Dear colleague,

Take one mole of an ideal gas of model n-butane, in which rotation about the central carbon–carbon bond has three wells. One holds the anti form $a$, which is its own mirror image. The other two hold the gauche forms $g^+$ and $g^-$, which are mirror images of each other.

## The problem

I assume that each molecular state belongs to one well, with no tunnelling splitting, and that the molecules change wells often enough to keep the populations in equilibrium. The gas obeys Boltzmann statistics. In each well the molecule is a classical rigid rotor with harmonic vibrations, and the three forms share one set of vibrational frequencies. The entries marked "assumed" below are parameters of this model, so the numbers you will obtain are the model's and are not measured properties of butane.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 300 K | given |
| Second temperature $T_2$ | 400 K | given |
| Pressure $P$ | 100 kPa | given |
| Gap $\Delta E$ from the lowest anti level to the lowest gauche level | 2.8 kJ/mol | assumed |
| Ratio $\rho$ of the products $I_AI_BI_C$ of principal moments of inertia, gauche to anti | 1.2 | assumed |
| Rotational symmetry number $\sigma$ of each form | 2 | assumed |
| Entropy $S_a$ of the anti form at $T$ and $P$ | 300 J/(mol K) | assumed |
| Heat capacity $C_{P,a}$ of the anti form at $T$ | 95 J/(mol K) | assumed |

I ask you to do five things.

1. Derive $G$, $H$, $S$ and $C_P$ for an equilibrium mixture of $N$ forms, and find bounds on $G$.
2. Find what a pair of mirror images contributes.
3. Evaluate the populations, the Gibbs energy, the enthalpy and the entropy of the model at $T$.
4. Evaluate its heat capacity at $T$, the heat that the change of populations takes up between $T$ and $T_2$, and the temperature at which their contribution to $C_P$ is greatest.
5. Find the errors made by leaving out one gauche form, and recover the gap from population ratios.

All thermodynamic quantities are molar, and all energies are counted from one common zero. The index $j$ labels a single form, so that $g^+$ and $g^-$ count separately. The symbols $G_j$, $H_j$, $S_j$ and $C_{P,j}$ refer to a gas of form $j$ alone at the full pressure $P$. Temperature derivatives are taken at constant $P$, and $R=N_Ak_B$ is 8.314 J/(mol K).

## 1. The mixture formulas

Since each state belongs to one well, the molecular partition function splits into sums over the wells, and the fraction $p_j$ of molecules in well $j$ is that well's share:

$$q=\sum_{j=1}^N q_j,\qquad p_j=\frac{q_j}{q}.$$

Each $q_j$ is proportional to the volume, so the populations do not depend on the pressure. For one mole the canonical partition function is $q^{N_A}/N_A!$, and Stirling's formula gives the Helmholtz energy $A=-RT[\ln(q/N_A)+1]$. Adding $PV=RT$ gives $G=-RT\ln(q/N_A)$, with $q$ evaluated at the volume $RT/P$. The same argument for form $j$ alone gives $G_j=-RT\ln(q_j/N_A)$. Eliminate the $q_j$ and you have

$$G=-RT\ln\sum_j e^{-G_j/RT},\qquad p_j=\frac{e^{-G_j/RT}}{\sum_k e^{-G_k/RT}}. \tag{1}$$

The Gibbs–Helmholtz relation, $\partial(-G_j/RT)/\partial T=H_j/RT^2$, holds for each form and likewise for the mixture. Differentiating $-G/RT$ from (1) therefore gives

$$H=\sum_j p_jH_j. \tag{2}$$

The two parts of (1) combine into

$$\ln p_j=\frac{G-G_j}{RT}. \tag{3}$$

Multiply (3) by $p_j$ and sum, using $\sum_jp_j=1$, to get $G=\sum_jp_jG_j+RT\sum_jp_j\ln p_j$. With $S=(H-G)/T$ and $S_j=(H_j-G_j)/T$ this becomes

$$S=\sum_j p_jS_j-R\sum_j p_j\ln p_j. \tag{4}$$

The last term is the entropy of mixing, and it is non-negative because no $p_j$ exceeds 1.

For the heat capacity we need the temperature dependence of the populations. Differentiating (3) with the Gibbs–Helmholtz relation gives

$$\frac{\partial p_j}{\partial T}=p_j\,\frac{H_j-H}{RT^2}.$$

The derivative of (2) then has two parts, one from the $H_j$ and one from the $p_j$. In the second, $\sum_jp_jH_j(H_j-H)$ equals the variance $\operatorname{var}(H_j)=\sum_jp_j(H_j-H)^2$, because $\sum_jp_j(H_j-H)=0$. Hence

$$C_P=\sum_j p_jC_{P,j}+\frac{\operatorname{var}(H_j)}{RT^2}. \tag{5}$$

The first term is the heat capacity you would find with the populations held fixed. The second, which I call the relaxation term $C_{\mathrm{rel}}$, accounts for the heat spent on moving molecules into wells of higher enthalpy. It is a variance divided by a positive number, so it cannot be negative.

To bound $G$, let $G_{\min}$ be the lowest of the $G_j$. The sum in (1) is at least its largest term, $e^{-G_{\min}/RT}$, and at most $N$ times that term. Taking the logarithm and multiplying by $-RT$ gives

$$G_{\min}-RT\ln N\le G\le G_{\min}. \tag{6}$$

The lower bound is reached when all the $G_j$ are equal. The upper bound is approached when all the other forms lie many times $RT$ above the lowest. Equations (1) to (6) rest on the ideal Boltzmann gas, the assignment of states to wells and the equilibrium between wells; I have not yet used the rigid rotor or the harmonic vibrations.

## 2. A pair of mirror images

I take the molecular Hamiltonian to be invariant under inversion of space. Two mirror-image forms then have the same energy levels and hence the same $G_g$, $H_g$, $S_g$ and $C_{P,g}$. For the pair by itself, (1) gives two populations of 1/2, and the enthalpy variance vanishes. Equations (1), (2), (4) and (5) reduce to

$$G_{\mathrm{pair}}=G_g-RT\ln2,\qquad S_{\mathrm{pair}}=S_g+R\ln2,$$

$$H_{\mathrm{pair}}=H_g,\qquad C_{P,\mathrm{pair}}=C_{P,g}.$$

This factor of 2 is separate from the symmetry number. The number $\sigma$ counts proper rotations that carry a form into itself, whereas no proper rotation carries $g^+$ into $g^-$.

In our three-form gas, let $w$ be the total gauche fraction, so that the populations are $1-w$, $w/2$ and $w/2$. The entropy of mixing splits as

$$-R\sum_jp_j\ln p_j=-R\left[(1-w)\ln(1-w)+w\ln w\right]+wR\ln2. \tag{7}$$

The first part comes from mixing anti with gauche, and the second from the two hands of gauche. Within a mixture, the pair's $R\ln2$ thus enters weighted by the fraction of molecules that belong to the pair.

## 3. Populations, Gibbs energy and entropy

The three forms have the same mass and the same frequencies, so their translational and vibrational factors cancel in a ratio of partition functions. I take their electronic and nuclear-spin degeneracies to be equal as well. The classical rotational factor is

$$q_{\mathrm{rot}}=\frac{\sqrt\pi}{\sigma}\left(\frac{2k_BT}{\hbar^2}\right)^{3/2}\sqrt{I_AI_BI_C}.$$

With equal symmetry numbers, the ratio for one gauche form is

$$\frac{q_g}{q_a}=r\,e^{-x},\qquad r=\sqrt\rho,\qquad x=\frac{\Delta E}{RT}.$$

It follows that $G_g-G_a=\Delta E-RT\ln r$. Its temperature derivatives give

$$S_g-S_a=R\ln r,\qquad H_g-H_a=\Delta E,\qquad C_{P,g}=C_{P,a}.$$

At 300 K we have $RT$ = 2.494 kJ/mol, $x$ = 1.123 and $r$ = 1.095. One gauche form therefore lies 0.758 J/(mol K) above anti in entropy and 2.57 kJ/mol above it in Gibbs energy. The ratio of all gauche molecules to anti molecules is

$$K=\frac{w}{1-w}=2r\,e^{-x}=0.7130. \tag{8}$$

The anti fraction is $1/(1+K)$ = 0.584. The gauche fraction is $w=K/(1+K)$ = 0.416, of which each hand has 0.208.

Factoring $e^{-G_a/RT}$ out of the sum in (1) gives

$$G-G_a=-RT\ln(1+K)=-(2.494\ \mathrm{kJ/mol})\times 0.5383=−1.34\ \mathrm{kJ/mol}.$$

Here $G_{\min}=G_a$ and $N=3$, so (6) requires $G-G_a$ to lie between $-RT\ln3$ = −2.74 kJ/mol and zero, as it does. If you averaged the $G_j$ without the mixing term, you would get a value 1.07 kJ/mol above $G_a$, which violates the upper bound. The enthalpy, by (2), is a plain average:

$$H-H_a=w\,\Delta E=1.165\ \mathrm{kJ/mol}.$$

By (4) and (7), the entropy exceeds $S_a$ by three terms.

| Origin | Term | Value in J/(mol K) |
|---|---|---|
| Larger rotational entropy of gauche | $wR\ln r$ | 0.315 |
| Mixing of anti with gauche | $-R[(1-w)\ln(1-w)+w\ln w]$ | 5.646 |
| Two hands of gauche | $wR\ln2$ | 2.399 |
| Sum | $S-S_a$ | 8.360 |

The entropy of the gas is thus $S$ = 308.4 J/(mol K). You can check the sum against the enthalpy and Gibbs energy just found:

$$S-S_a=\frac{w\,\Delta E}{T}+R\ln(1+K)=(3.885+4.475)\ \mathrm{J/(mol\,K)}=8.360\ \mathrm{J/(mol\,K)}.$$

## 4. The heat capacity

The enthalpy $H_j$ takes the value $H_a$ with probability $1-w$ and the value $H_a+\Delta E$ with probability $w$. Its variance is $w(1-w)\Delta E^2$, so

$$C_{\mathrm{rel}}=R\,x^2w(1-w)=2.55\ \mathrm{J/(mol\,K)}. \tag{9}$$

The three forms have equal heat capacities, so (5) gives $C_P=C_{P,a}+C_{\mathrm{rel}}$ = 97.5 J/(mol K).

Now warm the gas at constant pressure to 400 K. Equation (8) gives a ratio $K_2$ = 0.9440 and a gauche fraction $w_2$ = 0.486. Since $H-H_a=w\,\Delta E$ at each temperature, the heat you must supply beyond that needed for a gas of anti molecules alone is

$$\int_T^{T_2}C_{\mathrm{rel}}(T')\,dT'=(w_2-w)\,\Delta E=194\ \mathrm{J/mol}.$$

At $T_2$ the relaxation term has fallen to 1.47 J/(mol K), although the gauche fraction has risen.

To locate its maximum, note from (8) that $dw/dx=-w(1-w)$ and $1-2w=\tanh[(x-\ln 2r)/2]$. The logarithmic derivative of (9) is then

$$\frac{d\ln C_{\mathrm{rel}}}{dx}=\frac2x-(1-2w),$$

which vanishes when

$$x\tanh\frac{x-\ln 2r}{2}=2.$$

The left side is not positive for $0<x\le\ln2r$, and beyond that point it increases without limit. There is therefore one root, at which the derivative changes from positive to negative. Solving numerically gives $x_m$ = 2.695, which corresponds to $T_m=\Delta E/(Rx_m)$ = 125 K for the model ideal gas. At the root $1-2w=2/x_m$, so $w(1-w)=1/4-1/x_m^2$ and

$$C_{\mathrm{rel}}(T_m)=R\left(\frac{x_m^2}{4}-1\right)=6.78\ \mathrm{J/(mol\,K)}.$$

Both of your temperatures lie above $T_m$, which is why the relaxation term falls between them.

How does the relaxation term vary over a wider range of temperature? The upper curve shows (9) for $\Delta E$ = 2.8 kJ/mol and $\rho$ = 1.2: it rises steeply to 6.78 J/(mol K) at $T_m$ and then falls slowly, and the area under it between $T$ and $T_2$ is the extra heat of 194 J/mol. The lower curve shows the smaller peak you would find by keeping only one gauche form, an omission I take up next.

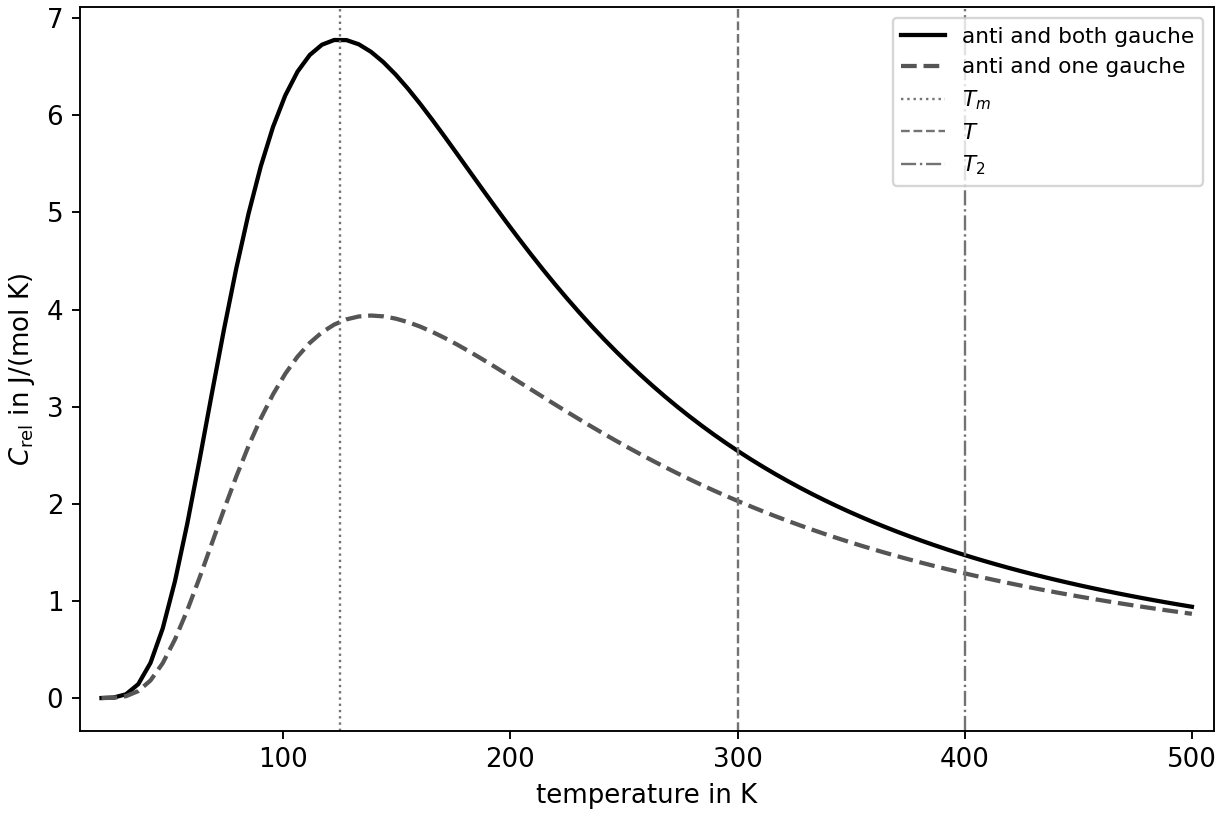

## 5. Counting the forms and recovering the gap

If you keep a single gauche form, $K$ becomes $re^{-x}$. The expressions for $G-G_a$ and $C_{\mathrm{rel}}$ keep their form, and so does $S-S_a=w\,\Delta E/T+R\ln(1+K)$. At 300 K the two counts compare as follows.

| Forms counted | $w$ | $G-G_a$ in kJ/mol | $S-S_a$ in J/(mol K) | $C_{\mathrm{rel}}$ in J/(mol K) |
|---|---|---|---|---|
| Anti and one gauche | 0.263 | -0.76 | 4.99 | 2.03 |
| Anti and both gauche | 0.416 | -1.34 | 8.36 | 2.55 |

The omission loses 3.37 J/(mol K) of entropy. This is less than $R\ln2$ = 5.76 J/(mol K) and more than the term $wR\ln2$ = 2.40 J/(mol K) of (7). Adding either term afterwards therefore fails to repair the count: the factor of 2 has to enter the sum (1) before the populations are computed.

Finally, suppose that you determine the population ratio $K$ and want the gap. Read as a bare Boltzmann factor, it gives $-RT\ln K$ = 0.844 kJ/mol. With the two hands allowed for, it gives $-RT\ln(K/2)$ = 2.57 kJ/mol, which is $G_g-G_a$ and still contains the rotational entropy. To separate the gap from both entropy terms, write (8) as

$$\ln K=\ln2+\ln r-\frac{\Delta E}{RT}.$$

A plot of $\ln K$ against $1/T$ is a straight line with slope $-\Delta E/R$ = −337 K and intercept $\ln 2r$ = 0.784. The mirror-image factor and the moments of inertia sit in the intercept and cancel from the ratio of $K$ at your two temperatures, which returns the gap of the model:

$$\Delta E=\frac{R\ln(K_2/K)}{1/T-1/T_2}=2.80\ \mathrm{kJ/mol}.$$